\section{Druyvesteyn formula for the electron energy distribution}

\subsection{Result and conventions}

Let $e>0$ be the elementary charge and $m$ the electron mass. A probe of surface area $A$ is held at the potential $V_{\mathrm b}$ in a plasma of potential $V_{\mathrm p}$. The retarding voltage is
\begin{equation}
V=V_{\mathrm p}-V_{\mathrm b}>0 .
\end{equation}
The electron current $I_e(V)$ is counted positive for electrons arriving at the probe. The distribution $g$ is defined per volt: $g(V)\,dV$ is the number of electrons per unit volume of undisturbed plasma with kinetic energy between $eV$ and $e(V+dV)$. Thus $V$ serves both as the retarding voltage and as the electron energy divided by $e$. The formula to be derived is
\begin{equation}
g(V)=\frac{2m}{e^2A}\sqrt{\frac{2eV}{m}}\;\frac{d^2I_e}{dV^2}.
\label{eq:dru}
\end{equation}

\subsection{Premises}

\begin{enumerate}
\item The undisturbed plasma is steady, uniform and free of electric and magnetic fields. Its electron velocity distribution is isotropic, so it is a function $f_0(E)$ of the kinetic energy $E=mv^2/2$. It is normalised by $\int f_0\,d^3v=n_0$, where $n_0$ is the electron density. The function $f_0$ is continuous, and $\int_0^\infty E f_0\,dE$ is finite.
\item The probe is a bounded convex body $K$ with a smooth closed surface. It absorbs every arriving electron and emits none. It is small in the sense that its collection leaves $f_0$ unchanged outside the sheath.
\item The sheath is steady, bounded and free of magnetic field. The potential energy $W(\mathbf x)$ of an electron is $eV$ on the probe, lies between $0$ and $eV$ in the sheath, and is zero in the plasma. It is continuously differentiable outside the probe. For each $c$ with $0<c\le eV$, the region where $W\ge c$, with the probe included, is convex.
\item Electrons make no collisions on their way from the undisturbed plasma to the probe.
\end{enumerate}

For a sphere with a potential energy that falls with radius, the regions in premise 3 are balls, so the premise is met.

\subsection{Every arriving orbit comes from the plasma}

Take an electron that strikes the surface with a nonzero normal velocity component $w_n$, and follow its orbit backwards in time. The force depends on position alone, so the reversed orbit obeys the same equation of motion. It starts at the surface with outward normal velocity $w_n>0$. It must be shown that it reaches the plasma without meeting the probe again.

Let $d(\mathbf x)$ be the distance from a point outside the probe to $K$, and let $\mathbf p$ be the nearest point of $K$. The gradient of $d$ is the unit vector $\mathbf N=(\mathbf x-\mathbf p)/d$. The function $d$ is convex. Indeed, if $\mathbf p_1,\mathbf p_2$ are the nearest points for $\mathbf x_1,\mathbf x_2$, then $\lambda\mathbf p_1+(1-\lambda)\mathbf p_2$ lies in $K$ for $0\le\lambda\le1$, and the triangle inequality gives
\begin{equation}
d\bigl(\lambda\mathbf x_1+(1-\lambda)\mathbf x_2\bigr)\le\lambda d(\mathbf x_1)+(1-\lambda)d(\mathbf x_2).
\end{equation}
Its matrix of second derivatives $H$ therefore has no negative eigenvalue. Along the reversed orbit, with velocity $\mathbf v$,
\begin{equation}
\frac{d^2}{dt^2}\,d(\mathbf x(t))=\mathbf v^{\mathsf T}H\mathbf v-\frac{1}{m}\,\mathbf N\cdot\nabla W .
\label{eq:dist}
\end{equation}

The first term is not negative. For the second, consider a point $\mathbf x$ in the sheath and set $c=W(\mathbf x)$. Both $\mathbf x$ and $\mathbf p$ belong to the convex region $W\ge c$, and so does the segment joining them. Moving from $\mathbf x$ towards $\mathbf p$ thus cannot lower $W$ below its starting value, which gives $(\mathbf p-\mathbf x)\cdot\nabla W\ge0$, or $-\mathbf N\cdot\nabla W\ge0$. In the plasma $\nabla W=0$. The right side of \eqref{eq:dist} is then nowhere negative, and two integrations from $d=0$ with initial slope $w_n$ yield
\begin{equation}
d(\mathbf x(t))\ge w_n t .
\end{equation}
The reversed orbit never returns to the probe, and it leaves the bounded sheath for good after a finite time. Orbits with $w_n=0$ carry no flux and can be omitted.

\subsection{Current to the probe}

Let $\mathbf v'$ be the velocity of an electron at the surface and $E'=mv'^2/2$ its kinetic energy there. Energy conservation gives $E=E'+eV$ for its energy in the plasma. By Liouville's theorem for collisionless motion, the phase-space density is constant along the orbit. Since each arriving orbit comes from the plasma, the distribution of arriving electrons at the surface is
\begin{equation}
f(\mathbf v')=f_0(E'+eV)
\label{eq:liou}
\end{equation}
for all directions of arrival, at every surface point.

Let $\theta$ be the angle between $\mathbf v'$ and the inward normal. Convexity ensures that the full hemisphere $0\le\theta<\pi/2$ is filled. The particle flux onto a surface element is
\begin{align}
\Gamma&=\int_0^\infty v'^2\,dv'\int_0^{\pi/2}2\pi\sin\theta\,d\theta\;v'\cos\theta\,f_0(E'+eV)\nonumber\\
&=\pi\int_0^\infty v'^3f_0(E'+eV)\,dv',
\end{align}
because $\int_0^{\pi/2}2\pi\sin\theta\cos\theta\,d\theta=\pi$. From $v'^2=2E'/m$ and $v'\,dv'=dE'/m$ follows $v'^3dv'=2E'\,dE'/m^2$. With $E=E'+eV$ as the new variable,
\begin{equation}
\Gamma=\frac{2\pi}{m^2}\int_{eV}^{\infty}(E-eV)f_0(E)\,dE .
\end{equation}
This flux is the same at every surface point, whatever the local curvature. Multiplication by $eA$ gives
\begin{equation}
I_e(V)=\frac{2\pi eA}{m^2}\int_{eV}^{\infty}(E-eV)f_0(E)\,dE .
\label{eq:current}
\end{equation}
The shape of the probe enters through its area alone.

\subsection{Two derivatives}

The variable $V$ appears in the lower limit and in the integrand of \eqref{eq:current}. The integrand vanishes at the lower limit, so the first derivative has no boundary term:
\begin{equation}
\frac{dI_e}{dV}=-\frac{2\pi e^2A}{m^2}\int_{eV}^{\infty}f_0(E)\,dE .
\end{equation}
In the second derivative the lower limit contributes $-e f_0(eV)$, and
\begin{equation}
\frac{d^2I_e}{dV^2}=\frac{2\pi e^3A}{m^2}\,f_0(eV).
\label{eq:second}
\end{equation}
Since $V$ and $V_{\mathrm b}$ differ by a sign and a constant, the second derivative with respect to $V_{\mathrm b}$ has the same value.

It remains to convert $f_0$ into $g$. The number of electrons per volume in a speed interval is $4\pi v^2f_0\,dv$. With $E=eV$ one has $v=\sqrt{2eV/m}$ and $v\,dv=e\,dV/m$, hence
\begin{equation}
g(V)=\frac{4\pi e}{m}\sqrt{\frac{2eV}{m}}\;f_0(eV).
\label{eq:conv}
\end{equation}
Solving \eqref{eq:second} for $f_0(eV)$ and inserting it here gives the prefactor
\begin{equation}
\frac{4\pi e}{m}\,\frac{m^2}{2\pi e^3A}=\frac{2m}{e^2A},
\end{equation}
which is \eqref{eq:dru}. By the definition of $g$, the density and mean kinetic energy follow as
\begin{equation}
n_0=\int_0^\infty g\,dV,\qquad
\langle E\rangle=\frac{e}{n_0}\int_0^\infty V g\,dV .
\end{equation}
If the recorded current is $I_e-I_i$, with $I_i$ the positive ion current, the second derivative of $I_i$ has to be added to that of the record before \eqref{eq:dru} is applied.

\subsection{Two checks}

\paragraph{Spherical probe.} For a sphere of radius $r$, conservation of angular momentum gives the current independently. An electron of plasma speed $v$ and impact parameter $b_{\mathrm i}$ that just grazes the surface has speed $\sqrt{v^2-2eV/m}$ there, so the limiting impact parameter satisfies
\begin{equation}
b_{\mathrm i}^2=r^2\left(1-\frac{2eV}{mv^2}\right).
\end{equation}
As $W$ falls with radius, no barrier farther out stops electrons with smaller impact parameters. The current is the sum over speeds of the collection area $\pi b_{\mathrm i}^2$ times the flux $v$ per electron density:
\begin{equation}
I_e=e\int_{\sqrt{2eV/m}}^{\infty}4\pi v^3f_0\;\pi r^2\left(1-\frac{2eV}{mv^2}\right)dv .
\end{equation}
With $v^3dv=2E\,dE/m^2$ and $A=4\pi r^2$ this becomes \eqref{eq:current}.

\paragraph{Maxwellian electrons.} For temperature energy $\tau$, the distribution is $f_0=n_0(m/2\pi\tau)^{3/2}e^{-E/\tau}$, and \eqref{eq:current} gives
\begin{equation}
I_e=eAn_0\sqrt{\frac{\tau}{2\pi m}}\;e^{-eV/\tau}.
\end{equation}
Two derivatives multiply this by $e^2/\tau^2$, and \eqref{eq:dru} returns
\begin{equation}
g(V)=\frac{2n_0e}{\sqrt\pi\,\tau^{3/2}}\sqrt{eV}\;e^{-eV/\tau},
\end{equation}
whose integral over $V$ from zero to infinity is $n_0$.

\subsection{Numerical illustration: a depleted distribution in nitrogen}

Consider a model nitrogen discharge in which vibrational excitation of the molecules depletes the electrons just above an effective threshold energy $eV_{\mathrm v}$. The premises above are imposed on the model, and its distribution is taken as
\begin{equation}
f_0(eV)=F\,h(V),\qquad
h(V)=e^{-V/T_0}\left[1-b\,e^{-(V-V_{\mathrm d})^2/2w^2}\right],
\end{equation}
with $V_{\mathrm d}=V_{\mathrm v}+w$. The assumed parameters are $T_0=2$ V, $V_{\mathrm v}=2$ V, $w=0.5$ V and $b=0.6$, which put the centre of the depletion at $V_{\mathrm d}=2.5$ V. The density is $n_0=0.01\ \mu\mathrm m^{-3}$, and the probe is a sphere of radius 0.5 mm. Integrating \eqref{eq:conv} fixes the constant,
\begin{equation}
F=\frac{n_0m}{4\pi e}\left[\int_0^\infty\sqrt{\frac{2eV}{m}}\;h(V)\,dV\right]^{-1},
\end{equation}
and \eqref{eq:current} supplies the synthetic probe current
\begin{equation}
I_e(V)=\frac{2\pi e^3AF}{m^2}\int_V^\infty(U-V)h(U)\,dU .
\end{equation}

The second derivative is now recovered from currents at three voltages separated by $\delta=0.1$ V:
\begin{equation}
D(V)=\frac{I_e(V-\delta)-2I_e(V)+I_e(V+\delta)}{\delta^2}.
\end{equation}
At $V_{\mathrm d}-\delta$, $V_{\mathrm d}$ and $V_{\mathrm d}+\delta$ the currents are 0.4007718, 0.3839003 and 0.3674256 mA. They give $D(V_{\mathrm d})=0.0397$ mA\,V$^{-2}$. The table applies \eqref{eq:dru} to $D$ at the centre and at the two voltages $V_{\mathrm d}\pm3w$, and compares the result with $g$ computed directly from the model distribution.

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (V) & $D$ (mA\,V$^{-2}$) & recovered $g/n_0$ (V$^{-1}$) & model $g/n_0$ (V$^{-1}$)\\
\hline
1.0 & 0.208 & 0.278 & 0.278\\
2.5 & 0.0397 & 0.0841 & 0.0837\\
4.0 & 0.0463 & 0.124 & 0.124\\
\hline
\end{tabular}
\end{center}

At the centre the recovered value exceeds the model value by 0.52 percent. This comes from the finite step. A Taylor expansion gives $D=I_e''+\delta^2I_e''''/12$ to leading order in $\delta$, and $I_e''$ is proportional to $h$, so the relative excess at $V_{\mathrm d}$ is
\begin{equation}
\frac{\delta^2}{12}\,\frac{h''(V_{\mathrm d})}{h(V_{\mathrm d})}
=\frac{\delta^2}{12}\left[\frac{1}{T_0^2}+\frac{b}{(1-b)w^2}\right],
\end{equation}
which equals 0.52 percent.

By \eqref{eq:second}, $D$ follows $f_0$ up to this step error. Its rise from the second row to the third exposes the depletion directly. The depth is found by comparing the centre with the geometric mean of the outer rows, in which the factor $e^{-V/T_0}$ takes its value at $V_{\mathrm d}$:
\begin{equation}
\frac{D(V_{\mathrm d})}{\sqrt{D(V_{\mathrm d}-3w)\,D(V_{\mathrm d}+3w)}}
\simeq\frac{1-b}{1-b\,e^{-9/2}} .
\end{equation}
The synthetic currents give 0.405 for the left side, and the model parameters give 0.403 for the right side. In this model the probe record therefore shows the electron distribution function at the centre of the depletion reduced to 40 percent of the level interpolated from its two sides.

The second derivative $d^2I_e/dV^2$ is plotted on a logarithmic scale against the retarding voltage $V$, for $T_0=2$ V, $V_{\mathrm v}=2$ V, $w=0.5$ V, $b=0.6$, $n_0=0.01\ \mu\mathrm m^{-3}$ and a probe radius of 0.5 mm; the points are the tabulated values of $D$, obtained with $\delta=0.1$ V. The straight line keeps the same constant $F$ but only the factor $e^{-V/T_0}$ of $h$. The model curve dips below this line around $V_{\mathrm d}$ and rejoins it on both sides, where the outer two points lie.

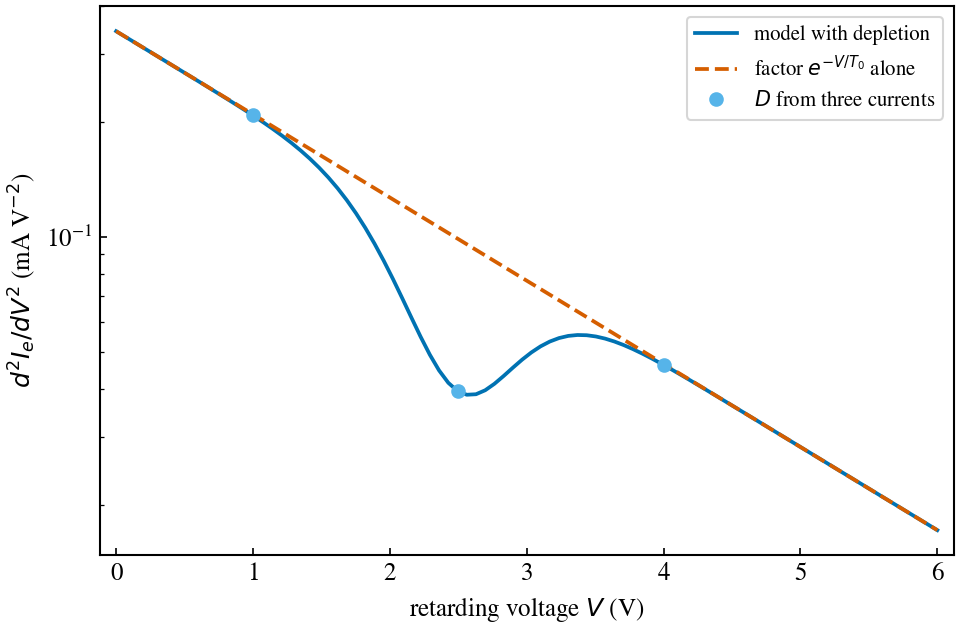

